The assumption I examine is that the alloy beneath the oxide carries no stress.

Where it enters

I take a macroscopic A–B alloy with atom fraction x of B, and two pure, immiscible, stress-free bulk oxides AO_m and BO_n. The formation energies G_A and G_B are per metal atom, and k is Boltzmann's constant. These energies and the activities a_A and a_B refer to the stress-free pure metals; p is the ideal O₂ pressure divided by its standard value.

The assumption enters through the chemical potentials μ_i = μ_i° + kT ln a_i. I add an elastic part u_i, keeping a_i as the stress-free activity. Equilibrium of A + (m/2)O₂ = AO_m then requires

(kT/2) ln p = (G_A − kT ln a_A − u_A)/m,

and likewise for B with n. The oxide with the lower p is the stable one. Both coexist when the pressures agree:

ln(a_B)/n − ln(a_A)/m = (Δ − u_B/n + u_A/m)/kT,  (1)

where Δ = G_B/n − G_A/m. Setting u_A = u_B = 0 gives the stress-free crossover condition.

Dropping it

I take a uniform, linearly elastic cubic (001) film clamped to a thick substrate. Oxidation removes atomic planes from the top and leaves the in-plane spacing fixed. Let ε be the in-plane strain at x = 0 and η the linear lattice expansion per unit x. For small strains the elastic strain is e = ε − ηx.

Zero normal stress fixes the normal strain at −2C₁₂e/C₁₁. This leaves an in-plane stress σ = Me, positive in tension, and an energy density Me², with

M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

Holding M and the atomic volume Ω constant, I write the elastic energy as (N_A + N_B)ΩMe², with x = N_B/(N_A + N_B). Differentiating with respect to each atom number gives

u_A = Ωσ²/M + 2Ωησx,
u_B = Ωσ²/M − 2Ωησ(1 − x).

For a dilute crossover, x ≪ 1 and |η|x ≪ |ε|, I set a_A = 1, a_B = γx with constant γ, and σ = Mε. Without stress, (1) gives x₀ = exp(nΔ/kT)/γ. With stress the crossover x_c obeys

ln(x_c/x₀) = 2Ωησ/kT + (n/m − 1)Ωσ²/(MkT).  (2)

The first correction is the term linear in σ: compression raises the chemical potential of an oversized solute, so less solute suffices to stabilise its oxide. Both Δ and γ have cancelled from the ratio.

Size for Cu–Mn

With A = Cu and B = Mn, Cu₂O has m = 1/2 and MnO has n = 1. I use compiled room-temperature values for Cu: C₁₁ = 168.3 GPa and C₁₂ = 121.2 GPa (Blaschke), and linear expansion 16.5 ppm/K (Kaye and Laby). My model film keeps these values on heating from a stress-free state at 300 K to T = 600 K. I assume a substrate expansion of 3 ppm/K, Ω = 12 Å³, η = 0.1, Δ = −2.2 eV and γ = 1; the results below are the model's.

The expansion mismatch, substrate minus film, times the temperature rise gives ε = −0.405 %. With M = 115 GPa, the stress is σ = −465 MPa.

In (2) the linear term is −0.135 and the quadratic term 0.00273, so x_c/x₀ = 0.876. The crossover moves from 3.32 × 10⁻¹⁹ to 2.91 × 10⁻¹⁹, both within the dilute conditions. Stress thus extends the MnO range by lowering the crossover Mn fraction by 12 %, as much as a change in Δ of −6.8 meV would.

The crossover ratio $x_c/x_0$ rises steadily with stress over the range plotted, lying below 1 in compression and above 1 in tension. The curves follow (2) for Cu–Mn at T = 600 K, η = 0.1 and Ω = 12 Å³, with the model film marked at σ = −465 MPa. The linear term alone gives nearly the whole shift, while the quadratic term raises the ratio slightly for either sign of σ.

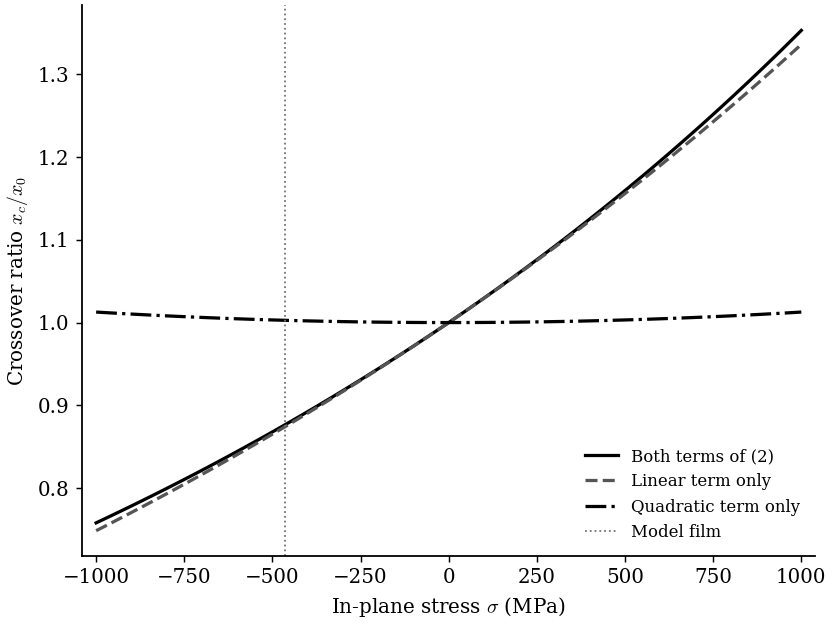

